Quantum depletion of the condensate: two routes to one fraction

THE SYSTEM AND THE CONVENTIONS

Take identical bosonic atoms of mass m in one spin state, with a positive s-wave scattering length a. The model is a uniform gas of density n at T = 0, with √(na³) ≪ 1 and a contact interaction of strength g = 4πħ²a/m. Write n₀ for the density of atoms with zero momentum. The goal is the depleted fraction (n − n₀)/n.

Three energies recur:
ε = ½ħ²k²/m, the kinetic energy at wave number k;
G = gn = mc², which defines the speed c;
E = √(ε² + 2εG).

Stop and predict: if g were zero, what would the depletion be? It would be zero, since every atom would sit at k = 0. Both routes must return this value at a = 0.

ROUTE 1: ROTATE THE OPERATORS

Step 1. Let a_k remove an atom with wave vector k. Replace the operators a₀ and a₀† by √N₀, and keep terms up to second order in the operators with k ≠ 0. The interaction then reads

½(g/V) [N₀² + N₀ Σ′(4a_k†a_k + a_k a_−k + a_k†a_−k†)],

where Σ′ omits k = 0. Insert N₀ = N − Σ′a_k†a_k and stay at second order. The term N₀² halves the coefficient of a_k†a_k. Each pair (k, −k) then contributes

H_pair = (ε + G)(a_k†a_k + a_−k†a_−k) + G(a_k†a_−k† + a_k a_−k).

The remaining constant does not affect the occupations.

Stop and predict: can the state with no atoms at k ≠ 0 be the ground state? No. The last bracket creates pairs out of it.

Step 2. Set a_k = u b_k − v b_−k†, with u = cosh θ and v = sinh θ. Since u² − v² = 1, the b operators obey Bose commutation rules. The coefficient of b_k b_−k is

−2uv(ε + G) + (u² + v²)G,

and it vanishes when tanh 2θ = G/(ε + G). Then cosh 2θ = (ε + G)/E, and each b quantum costs (ε + G)cosh 2θ − G sinh 2θ = E. Because E > 0, the ground state contains no b quanta.

Stop and predict: does it contain atoms with k ≠ 0? It does:

n_k = ⟨a_k†a_k⟩ = v² = ½[(ε + G)/E − 1].

Step 3. Look at both ends.
Small k: E → ħck and ε + G → mc², so n_k → mc/(2ħk).
Large k: n_k → G²/(4ε²) = (4πna)²/k⁴.

The full occupation n_k lies below both limiting laws and bends from one to the other around ħk = mc, where neither is a good approximation. The plot shows all three against ħk/(mc) on logarithmic axes; in this variable the curves are the same for every density and scattering length within the model.

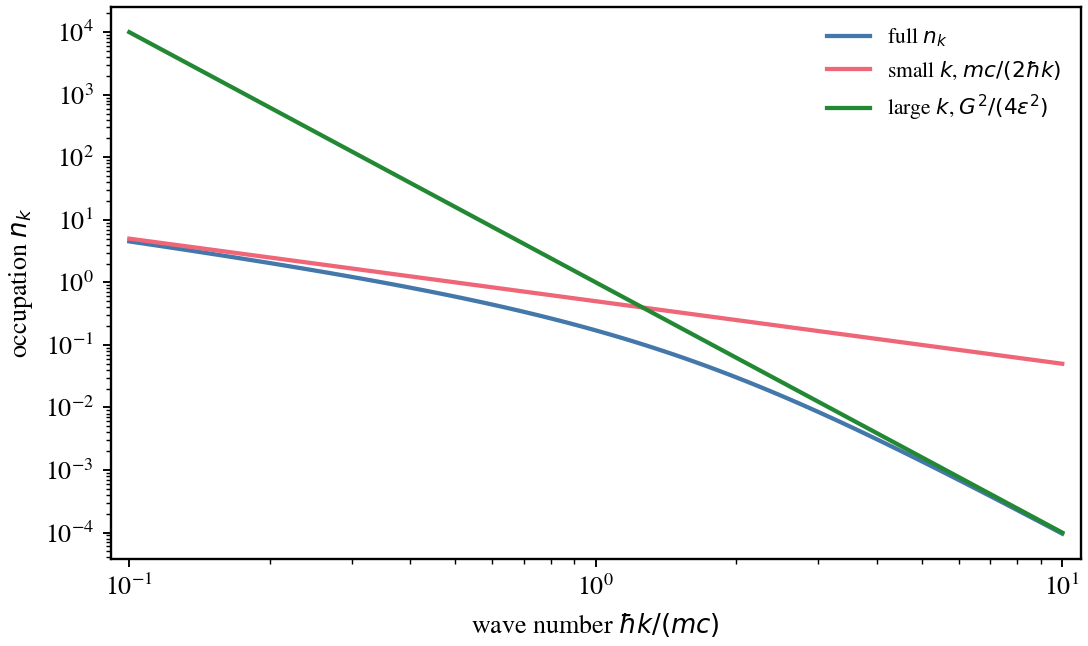

Stop and predict: does the growth at small k make the total diverge? The volume element supplies k², so the integrand vanishes as k. At the other end it falls as 1/k². The integral converges at both ends.

Step 4. Put k = κx with κ = √(8πna), so that x² = ε/G. Replacing the sum over k by V∫d³k/(2π)³ gives

n − n₀ = (κ³/2π²) J, with J = ∫₀^∞ x² n_k dx = ½ ∫₀^∞ [x(x² + 1)/√(x² + 2) − x²] dx.

An antiderivative of the square bracket is (x² + 2)^(3/2)/3 − √(x² + 2) − x³/3. It tends to 0 at infinity and equals −√2/3 at x = 0. Hence J = √2/6, and

(n − n₀)/n = κ³J/(2π²n) = (8/(3√π)) √(na³).

ROUTE 2: SHAKE THE CONDENSATE AND READ ITS ZERO-POINT MOTION

This route needs no operator rotation. It starts from the Gross–Pitaevskii equation and leaves the frequency integral until last.

Step 1. With the chemical potential gn subtracted,

iħ ∂ψ/∂t = [−½(ħ²/m)∇² + g|ψ|² − gn] ψ.

Write ψ = √n + (X + iP)/√2 with X and P real, and linearise. For a real standing wave of wave number k, whose square integrates to one,

ħ dX/dt = εP,  ħ dP/dt = −(ε + 2gn)X.

Stop and predict: which quadrature feels the interaction? X does, because to first order it changes the density, while P changes the phase.

Step 2. Add a drive −FX to the energy, with F varying as e^(−iωt). It adds F to the second equation, so X = χ_X F. A drive −FP subtracts F from the first equation, so P = χ_P F. Solving each pair of equations gives

χ_X = ε/(E² − ħ²ω²),  χ_P = (ε + 2gn)/(E² − ħ²ω²).

Step 3. Now treat X and P as operators. The Bose commutator of the field gives [X, P] = i, and the mode holds ½(X² + P² − 1) atoms. For a Hermitian Q with zero mean in the ground state, first-order perturbation theory gives

χ = Σ_j 2E_j|Q_j|²/(E_j² − ħ²ω²),

with excitation energies E_j and matrix elements Q_j. Set ħω = is. Since ∫₀^∞ 2E_j/(E_j² + s²) ds = π,

⟨Q²⟩ = (1/π) ∫₀^∞ χ ds.

This is the zero-temperature fluctuation–dissipation theorem. It yields

n_k = (1/π) ∫₀^∞ (ε + G)/(s² + E²) ds − ½.

Step 4. Put y = s/G and x² = ε/G, and define

L_t = (x² + t)/(y² + x⁴ + 2tx²).

The first term of n_k is the y-integral of L₁/π, and the ½ is that of L₀/π. Let D be the derivative of L_t with respect to t at t = 0:

D = (y² − x⁴)/(y² + x⁴)².

Its antiderivative in y is −y/(y² + x⁴), so D integrates to zero and may be subtracted freely:

n_k = (1/π) ∫₀^∞ B dy,
B = L₁ − L₀ − D = 2x²(x⁴ − y²)/[(x⁴ + y²)²(x⁴ + y² + 2x²)].

Stop and predict: why subtract something that integrates to zero? It permits doing the x-integral first. The size of x²B is at most x²/(x⁴ + y²) and also at most 2x⁴/(x⁴ + y²)². Their y-integrals are π/2 and π/(2x²). Use the first bound for x < 1 and the second for x > 1: the double integral converges absolutely, and the order may be exchanged.

Step 5. Factor the denominator of L_t as (x² + p)(x² + q), with p + q = 2t and pq = y². Then

L_t = ½[1/(x² + p) + 1/(x² + q)].

With square roots of positive real part,

∫₀^∞ x²[1/(x² + p) − 1/(x² + r)] dx = (π/2)(√r − √p).

Also (√p + √q)² = 2t + 2y. Therefore

∫₀^∞ x²(L_t − L₀) dx = (π/4)[√(2y) − √(2y + 2t)].

Take this at t = 1 and subtract its t-derivative at t = 0:

∫₀^∞ x²B dx = (π/4)[√(2y) + 1/√(2y) − √(2y + 2)].

Step 6. Divide by π and integrate over y:

J = (√2/4) ∫₀^∞ [√y + 1/(2√y) − √(y + 1)] dy.

An antiderivative is (2/3)y^(3/2) + √y − (2/3)(y + 1)^(3/2). It tends to 0 at infinity and equals −2/3 at y = 0, so the integral is 2/3 and J = √2/6.

Stop and predict: what remains to be done? Only the count of modes. There is one standing wave per wave vector, so again n − n₀ = (κ³/2π²)J, and

(n − n₀)/n = (8/(3√π)) √(na³).

NUMBERS FOR THE MODEL GAS

Take atoms of mass 85 amu, an assumed scattering length of 40 nm and an assumed density of 10¹³ cm⁻³. Then √(na³) = 0.0253, and c = 1.68 mm/s. The depleted fraction is 3.81 %.

Stop and predict: by what factor does the fraction grow if a doubles at fixed n? The fraction varies as a^(3/2), so the factor is 2.83.

FROM A UNIFORM GAS TO A TRAP

In a harmonic trap, assume the Thomas–Fermi profile n(r) = n(0)(1 − ρ²) for ρ < 1, where ρ² = x²/R_x² + y²/R_y² + z²/R_z² and x, y, z are now positions. Here n(0) is the total density at the centre. Apply the uniform result at each point and average over the atoms:

fraction = (8/(3√π)) √(n(0)a³) × ∫₀¹ρ²(1 − ρ²)^(3/2) dρ / ∫₀¹ρ²(1 − ρ²) dρ.

The integrals are π/32 and 1/3 − 1/5, so

fraction = (5√π/8) √(n(0)a³).

Stop and predict: for equal central density, is the trapped fraction larger or smaller than the uniform one? It is smaller, because the local fraction falls with the density. If the assumed density above is the central one, the trapped fraction is 2.80 %.

WHAT EACH ROUTE ASSUMES

Both routes assume T = 0, a uniform condensate, a > 0, √(na³) ≪ 1 and a contact interaction fixed by a alone. Both keep fluctuations to the same order, so they are independent in method but share this physical premise.

Route 1 further assumes that a₀ may be replaced by a number, that terms of third and fourth order in the operators with k ≠ 0 may be dropped, and that N₀ may be replaced by N in the quadratic terms.

Route 2 further assumes that the linearised Gross–Pitaevskii equation gives the response, that X and P inherit the Bose commutator, and that the modes are in their ground state.

The trap formula adds two premises: the Thomas–Fermi profile, and the use of the uniform result at each local density.